# The first edge on a growing convex front

**Lecturer:** Take a model mesa for lateral GaN growth, viewed from above. Its outward normal is $\mathbf n(\theta)=(\cos\theta,\sin\theta)$ and its tangent is $\boldsymbol\tau(\theta)=(-\sin\theta,\cos\theta)$, so $\theta$ is the normal angle. Primes mean derivatives in $\theta$. The front moves outward along its normal at the rate

$$F(\theta)=F_0\,(1-a\cos 6\theta),$$

with assumed $F_0=$ 0.5 nm/s and assumed $a=$ 0.1. The slow facets have normals at multiples of $\pi/3$. The seed is an ellipse with semi-axes $A=$ 2000 nm along $x$ and $B=$ 3000 nm along $y$. When does the first edge form, and where?

## A wrong attempt

**Student:** This is my solution. You marked it wrong, and I want to know why.

> **Wrong.** Let $\varphi$ be the polar angle of a front point about the centre of the ellipse. The radius of curvature at a fixed normal obeys
>
> $$\rho=\rho_0+\left(F+\frac{\partial^2F}{\partial\varphi^2}\right)t .$$
>
> At the upper tip, $\rho_0=A^2/B$. A step $ds$ along the front turns the normal by $d\theta=ds/\rho_0$ and the polar angle by $d\varphi=ds/B$, so $d\theta/d\varphi=B/\rho_0=B^2/A^2$. There $F'=0$ and $F''=-36aF_0$, hence
>
> $$F+\frac{\partial^2F}{\partial\varphi^2}=F_0\left(1+a-36a\,\frac{B^4}{A^4}\right).$$
>
> This is −8.56 nm/s, and the tip becomes an edge after 156 s.

## The symptom

**Lecturer:** Keep the mesa and move your origin along the $y$ axis to a distance $d=$ 600 nm below the tip. What changes?

**Student:** Now $d\varphi=ds/d$, so $d\theta/d\varphi=d/\rho_0$. The bracket becomes

$$F_0\left[1+a-36a\left(\frac{d}{\rho_0}\right)^2\right],$$

which is 0.185 nm/s. It is positive, so the tip never sharpens.

**Lecturer:** One mesa, one growth law, and two fates for the tip. A shift of the origin changes neither the shape nor $F(\theta)$, so it can't decide whether an edge forms.

**Student:** But the centre is the natural origin. And for a circular seed about the origin, my formula gives your answer.

**Lecturer:** On that circle $d=\rho_0$ and $\varphi=\theta$ at every point, so the two second derivatives coincide. The circle can't reveal the slip. As for the centre, its symmetry doesn't cure a formula whose answer changes under a translation.

## The faulty line

**Student:** Which line is it, then?

**Lecturer:** The first equation. Its second derivative belongs to the normal angle. The chain rule shows what you put in its place:

$$\frac{\partial^2F}{\partial\varphi^2}=F''\left(\frac{d\theta}{d\varphi}\right)^2+F'\,\frac{d^2\theta}{d\varphi^2}.$$

At the tip the last term vanishes, but $F''$ is multiplied by $(B/\rho_0)^2$.

## The mended derivation

**Student:** Why should the normal angle be privileged? A curve can be described by any parameter.

**Lecturer:** It can, but $F$ is a function of $\theta$, and holding $\theta$ fixed makes the motion linear. Let $h(\theta,t)$ be the distance from the origin to the tangent line with normal $\mathbf n(\theta)$, counted positive along $\mathbf n$. The point of contact is

$$\mathbf x=h\,\mathbf n+h'\,\boldsymbol\tau .$$

With $\mathbf n'=\boldsymbol\tau$ and $\boldsymbol\tau'=-\mathbf n$,

$$\frac{\partial\mathbf x}{\partial\theta}=(h+h'')\,\boldsymbol\tau,\qquad\text{so}\qquad \rho=h+h''.$$

**Student:** The point with fixed $\theta$ also slides sideways. Doesn't that spoil the rate?

**Lecturer:** Its velocity is $h_t\,\mathbf n+h'_t\,\boldsymbol\tau$. The second part runs along the front and doesn't displace it. The normal part must equal the growth rate, so $h_t=F(\theta)$ and $h=h_0+Ft$. Therefore

$$\boxed{\rho(\theta,t)=\rho_0(\theta)+\left[F(\theta)+F''(\theta)\right]t}$$

The premises are a smooth convex seed with $\rho_0>0$, a smooth rate that depends on $\theta$ alone, and $\rho>0$ at all normals up to time $t$. Moving the origin by $\mathbf b$ changes $h$ by $-\mathbf b\cdot\mathbf n$. Since $\mathbf n+\mathbf n''=0$, $\rho$ is unchanged. Your symptom is gone.

**Student:** So I minimise $\rho_0/|F+F''|$ over all angles?

**Lecturer:** Over the angles where $F+F''<0$. At the others $\rho$ doesn't fall. The first zero comes at

$$t_*=\min_{F+F''<0}\frac{\rho_0}{|F+F''|}.$$

If no angle qualifies, $\rho$ stays positive.

**Student:** A zero radius is a sharp bend. Why does it become an edge?

**Lecturer:** Continue the motion as the viscosity solution. For a convex seed, Hopf's formula gives the grown body as the set of points with $\mathbf x\cdot\mathbf n(\theta)\le h_0+Ft=h$ for every $\theta$. Just after $t_*$ there is an angle $\theta_0$ with $h+h''<0$. Suppose its line touched the body at $\mathbf x$. Then $h(\theta)-\mathbf x\cdot\mathbf n(\theta)$ would be nonnegative and zero at $\theta_0$, a minimum. Its second derivative there is $h''+\mathbf x\cdot\mathbf n=h''+h$, which would have to be nonnegative. That is a contradiction.

**Student:** So that line misses the body. Where is the corner?

**Lecturer:** At the body's farthest point $\mathbf y$ in the direction $\mathbf n(\theta_0)$. It is a boundary point, so some other line, with normal angle $\theta_1\ne\theta_0$, touches the body there. Both $\mathbf n(\theta_0)$ and $\mathbf n(\theta_1)$ are outward normals at $\mathbf y$. Two outward normals at one point make an edge.

## The mesa again

**Student:** Then for the ellipse I use $h_0=\sqrt{A^2\cos^2\theta+B^2\sin^2\theta}$ and get

$$\rho_0=\frac{A^2B^2}{(A^2\cos^2\theta+B^2\sin^2\theta)^{3/2}},\qquad F+F''=F_0(1+35a\cos6\theta).$$

But there are six fast directions. How do I know that the tip wins?

**Lecturer:** Since $B>A$, $\rho_0$ is smallest at $\theta=\pm\pi/2$. There $\cos6\theta=-1$, so $F+F''$ is also at its lowest. The smallest numerator meets the largest denominator, and the other four fast directions have a larger $\rho_0$. For $35a>1$, which holds here, the first edges form at both tips together:

$$t_*=\frac{A^2}{B\,F_0\,(35a-1)}.$$

That the tip wins over the other fast directions shows in $\rho(\theta,t)$, plotted over the upper half of the mesa at three times, with $A=$ 2000 nm, $B=$ 3000 nm, $F_0=$ 0.5 nm/s and $a=$ 0.1 held fixed. The radius falls at the fast directions $\theta=\pi/6$, $\pi/2$ and $5\pi/6$ and grows at the slow facets between them. At $t_*$ it is still well above zero at $\pi/6$ and $5\pi/6$, and it reaches zero only at the upper tip, $\theta=\pi/2$.

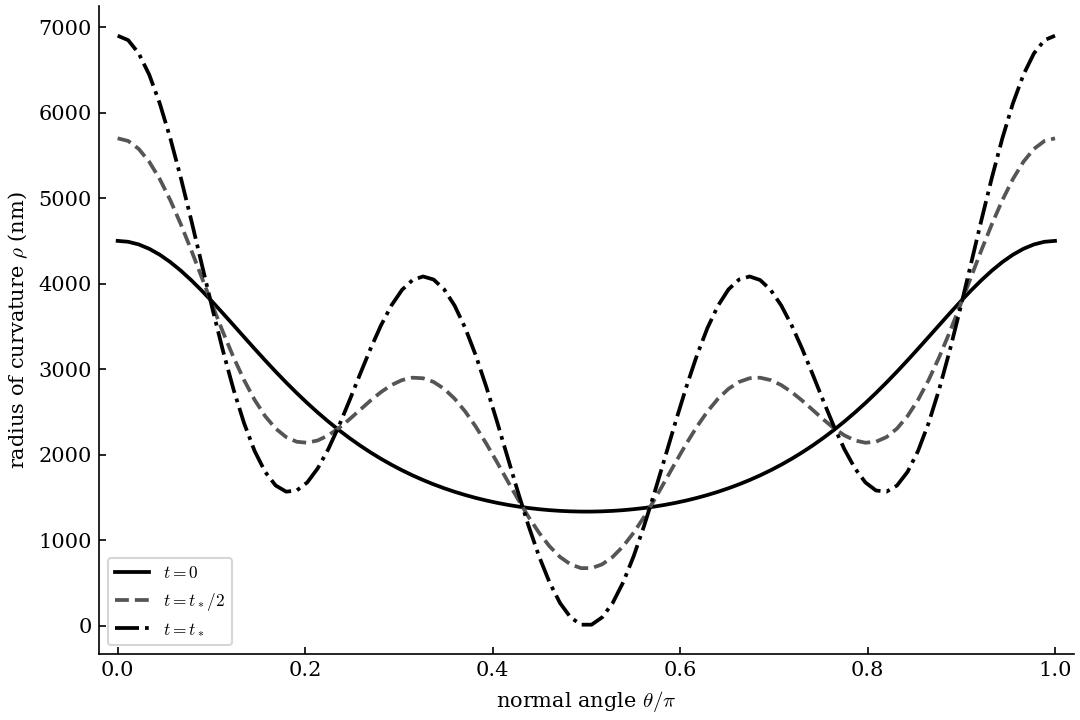

**Student:** The radius there starts at 1330 nm and changes at −1.25 nm/s. So $t_*$ is 1070 s.

## The size of the error

**Lecturer:** Compare that with your 156 s. The ratio of the correct time to yours is

$$\frac{36a(B/A)^4-1-a}{35a-1},$$

which is 6.85 for this model. At the moment when you announced an edge, the tip still has a radius of 1140 nm.

**Student:** And with the shifted origin I would have predicted no edge at the tip at all.

**Lecturer:** Yes. The slip makes the edge too early with one origin and removes it with another. With $F''$ taken in the normal angle, both origins give 1070 s.